Infinitesimal Migdal–Kadanoff flow and the 1 + ε expansion

1. Premises and conventions

(P1) Ising spins s = ±1 occupy the sites of a lattice in zero field. A configuration has the weight exp(K Σ s_i s_j), where the sum runs over bonds, K = J/(k_B T) and J > 0 is the exchange energy. We write t = tanh K. Factors independent of the spins cancel from spin averages and are dropped.

(P2) A renormalisation step enlarges the unit of length by a factor b and combines b bonds in series and m = b^(d−1) in parallel. On a hierarchical (fractal) lattice this is the geometry itself: the lattice is built by repeatedly replacing each bond with m parallel branches of b bonds each. A generation multiplies the number of bonds by mb, and mb = b^d defines the effective dimension

d = 1 + ln m / ln b.

On a hypercubic lattice the same rule is adopted as the Migdal–Kadanoff approximation, in which the b^(d−1) parallel lines of bonds crossing a cell of side b are moved onto one line.

(P3) The recursion is continued to real b > 1 and real d ≥ 1. The flow is its limit b → 1 at fixed d, and ℓ is the logarithm of the accumulated length factor.

(P4) The correlation length ξ, measured in current bond lengths, obeys ξ(K′) = ξ(K)/b when a step takes K to K′. The exponent ν is defined by ξ ∝ |T − T_c|^(−ν) near the critical temperature T_c.

2. The finite step

Since ss′ = ±1, the weight of a bond is

exp(Kss′) = cosh K (1 + t ss′).

Sum over a spin s shared by two bonds with parameters t₁ and t₂. Terms odd in s cancel and s² = 1, so

Σ_s (1 + t₁ s₁s)(1 + t₂ s s₂) = 2(1 + t₁t₂ s₁s₂).

Thus hyperbolic tangents multiply in series, and by induction a chain of b bonds acts as one bond of coupling artanh(t^b). Parallel branches join the same two spins, so their weights multiply and their couplings add. Summing along the branches and then adding them gives

K′ = b^(d−1) artanh[(tanh K)^b].   (1)

Moving the bonds first and summing afterwards gives

K′ = artanh{[tanh(b^(d−1) K)]^b}.   (2)

3. The limit b → 1

Put b = exp(δℓ) and expand to first order in δℓ. The parallel operation gives

b^(d−1) K = K + (d − 1)K δℓ + O(δℓ²).

For the series operation, t^b = t + t ln t δℓ + O(δℓ²). The derivative of artanh t is 1/(1 − t²), and t/(1 − t²) = sinh K cosh K = (1/2) sinh(2·K). Hence

artanh(t^b) = K + (1/2) sinh(2·K) ln tanh K δℓ + O(δℓ²).

Each operation differs from the identity at order δℓ. Applying one after the other therefore adds the two increments, and their order affects terms of order δℓ² and higher. Both (1) and (2) lead to

dK/dℓ = β(K) = (d − 1)K + (1/2) sinh(2·K) ln tanh K.   (3)

The derivative of ln tanh K is 2/sinh(2·K), so the slope of the flow is

β′(K) = (d − 1) + cosh(2·K) ln tanh K + 1 = d + cosh(2·K) ln tanh K.   (4)

4. The fixed point and its exponent

Write β(K) = (d − 1)K − g(K), with g(K) = −(1/2) sinh(2·K) ln tanh K. In terms of x = exp(−2·K),

sinh(2·K) = (1 − x²)/(2x),   ln tanh K = ln[(1 − x)/(1 + x)] = −2 artanh x,

so that g = (1 − x²) artanh x/(2x). Insert the series (artanh x)/x = 1 + x²/3 + x⁴/5 + …, which converges for every K > 0. After multiplication by 1 − x², the coefficient of x^(2n) for n ≥ 1 is 1/(2n + 1) − 1/(2n − 1) = −2/(4n² − 1). Therefore

g(K) = 1/2 − S(K),   S(K) = Σ_(n≥1) exp(−4nK)/(4n² − 1).   (5)

At K = 0 the sum telescopes to 1/2, so g(0) = 0. Each term of S is decreasing and strictly convex. Hence g is strictly concave and rises from 0 to 1/2.

Concavity with g(0) = 0 implies g′(K) < g(K)/K, so g(K)/K is strictly decreasing. This ratio diverges like −ln K as K → 0 and tends to zero as K → ∞. For each d > 1 the fixed-point condition

g(K*)/K* = d − 1   (6)

thus has one and only one solution with 0 < K* < ∞. Below it β < 0 and the coupling flows to zero, the disordered phase. Above it β > 0 and the coupling flows to infinity, the ordered phase. The critical temperature is given by k_B T_c = J/K*. For d = 1, β = −g is negative at every K > 0 and there is no transition at finite temperature.

Near K*, equation (3) gives K(ℓ) − K* ∝ exp(y_t ℓ), with the thermal eigenvalue

y_t = β′(K*) = d + cosh(2·K*) ln tanh K*.   (7)

It is positive, because β′(K*) = g(K*)/K* − g′(K*) > 0.

By (P4), ln ξ falls at unit rate along the flow, so

β(K) d(ln ξ)/dK = −1.   (8)

With β ≈ y_t (K − K*), integration gives ξ ∝ |K − K*|^(−1/y_t). Since K − K* is proportional to T_c − T to first order,

ν = 1/y_t.   (9)

5. Two dimensions: duality

Define the Kramers–Wannier dual coupling K̃ by exp(−2·K̃) = tanh K. Then

sinh(2·K̃) = (1/t − t)/2 = 1/sinh(2·K),   dK̃/dK = −1/sinh(2·K) = −sinh(2·K̃).

The first relation is symmetric in K and K̃, so the dual of K̃ is K. With ln tanh K = −2·K̃ and ln tanh K̃ = −2·K, the flow function at the two couplings is

β(K) = (d − 1)K − K̃ sinh(2·K),

β(K̃) = (d − 1)K̃ − K sinh(2·K̃).

By the chain rule, the dual of a coupling that obeys (3) changes at the rate

dK̃/dℓ = −sinh(2·K̃) β(K) = K̃ − (d − 1)K sinh(2·K̃).

Subtraction gives

dK̃/dℓ − β(K̃) = (2 − d)[K̃ + K sinh(2·K̃)].   (10)

The last bracket is positive. The dual coupling therefore obeys the same flow equation as K if and only if d = 2.

In d = 2 the dual of a fixed point is consequently a fixed point. By section 4 there is just one at finite positive coupling, so it is exactly self-dual:

sinh(2·K*) = 1,   K* = (1/2) ln(1 + √2) = 0.4407.   (11)

At this point cosh(2·K*) = √2 and tanh K* = sinh(2·K*)/[1 + cosh(2·K*)] = √2 − 1. Equations (7) and (9) give the exponents of the flow,

y_t = 2 + √2 ln(√2 − 1) = 0.754,   ν = 1.327.   (12)

6. Dimension 1 + ε

Set d = 1 + ε with ε > 0. By (5) the flow is

dK/dℓ = εK − 1/2 + S(K) = εK − 1/2 + (1/3) exp(−4·K) + O(exp(−8·K)),   (13)

and its fixed point satisfies

K* = 1/(2ε) − S(K*)/ε.   (14)

To solve this as ε → 0 we first bound S. Since exp(−4nK) ≤ exp(−4·K) and the coefficients in (5) sum to 1/2, we have 0 < S(K) < (1/2) exp(−4·K). By (6), K* grows without bound as ε → 0, so S(K*) < 1/4 for sufficiently small ε. Equation (14) then gives K* > 1/(4ε), whence S(K*) < (1/2) exp(−1/ε) and S(K*)/ε → 0.

Now define q = exp(−2/ε). Exponentiating (14) gives

exp(−4·K*) = q exp[4·S(K*)/ε].

The last factor tends to 1, so S(K*) = O(q) and exp(−4·K*) = q[1 + O(q/ε)]. Inserting this in the first term of S yields

K* = 1/(2ε) − q/(3ε) + O(q²/ε²).   (15)

The series (5) is a power series in x² inside its radius of convergence and may be differentiated term by term. The slope of (13) at the fixed point is

y_t = ε − Σ_(n≥1) 4n exp(−4nK*)/(4n² − 1) = ε − 4q/3 + O(q²/ε).   (16)

Its reciprocal is

ν = 1/ε + 4q/(3ε²) + O(q²/ε³).   (17)

As ε → 0, q vanishes faster than any power of ε. Under (P1) to (P4), and to all orders in powers of ε, the result is therefore

K* = 1/(2ε),   k_B T_c = 2εJ,   y_t = ε,   ν = 1/ε.   (18)

As a check, drop S from (13), as is allowed for large K away from the exponentially small shift of the fixed point, and integrate (8):

ξ ∝ |1 − 2εK|^(−1/ε).

This diverges at K = 1/(2ε) with exponent 1/ε, and at fixed K it tends to exp(2·K) as ε → 0. For a chain, the series rule of section 2 gives the correlation t^r between spins r bonds apart. Hence ξ = −1/ln t, which approaches (1/2) exp(2·K) at large K and has the same dependence on K.

The thermal eigenvalue of the full flow, found from (6) and (7) and plotted against ε, stays on the line y_t = ε at small ε and bends below it only as q = exp(−2/ε) becomes appreciable. The term −4q/3 of (16) accounts for most of this departure, which no power of ε describes. At ε = 1, that is d = 2, it lowers the leading value 1 to 0.820, while the full flow gives 0.754.

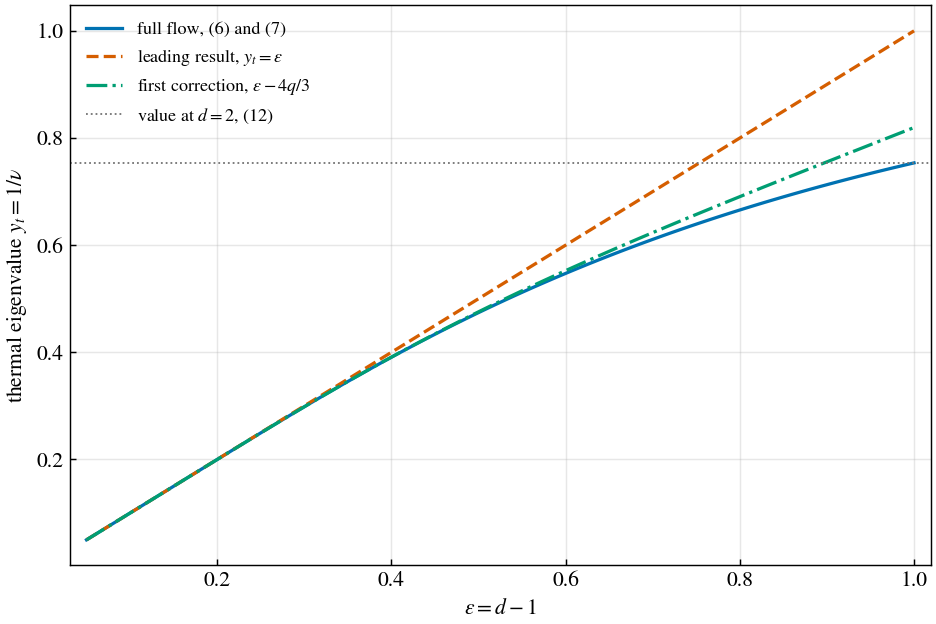

7. Numerical illustration: a fractal lattice of effective dimension 1.2

Take as an assumed model the hierarchical lattice with m = 2 branches of b = 32 bonds. Its dimension is d = 1 + ln m / ln b = 1.2, so ε = 0.2 and q = 4.54 × 10⁻⁵.

For the infinitesimal flow in this dimension, the leading result (18) gives

K* = 2.5,   k_B T_c/J = 0.4,   y_t = 0.2,   ν = 5.0.

The terms linear in q in (15) to (17) lower K* by 7.57 × 10⁻⁵, lower y_t by 6.05 × 10⁻⁵ and raise ν by 0.00151, giving

K* = 2.499924,   y_t = 0.199939,   ν = 5.0015.

Solving (6) numerically and using (7) and (9), with no expansion, gives

K* = 2.499924,   y_t = 0.199939,   ν = 5.0015.

The lattice with its finite step obeys (1), which has a fixed point at K_b = 3.4654. The slope of (1) there, with t = tanh K_b, is

λ = mb t^(b−1) (1 − t²)/(1 − t^(2b)) = 1.9987.

One step multiplies K − K_b by λ and divides ξ by b. Hence λ^(−ν) = 1/b, and ν = ln b / ln λ = 5.0047.

The critical coupling of the finite step is 1.39 times that of the flow at the same d, so the value K* = 1/(2ε) belongs to the limit b → 1. The two values of ν differ by 0.064 %, and both lie within one percent of 1/ε = 5.0.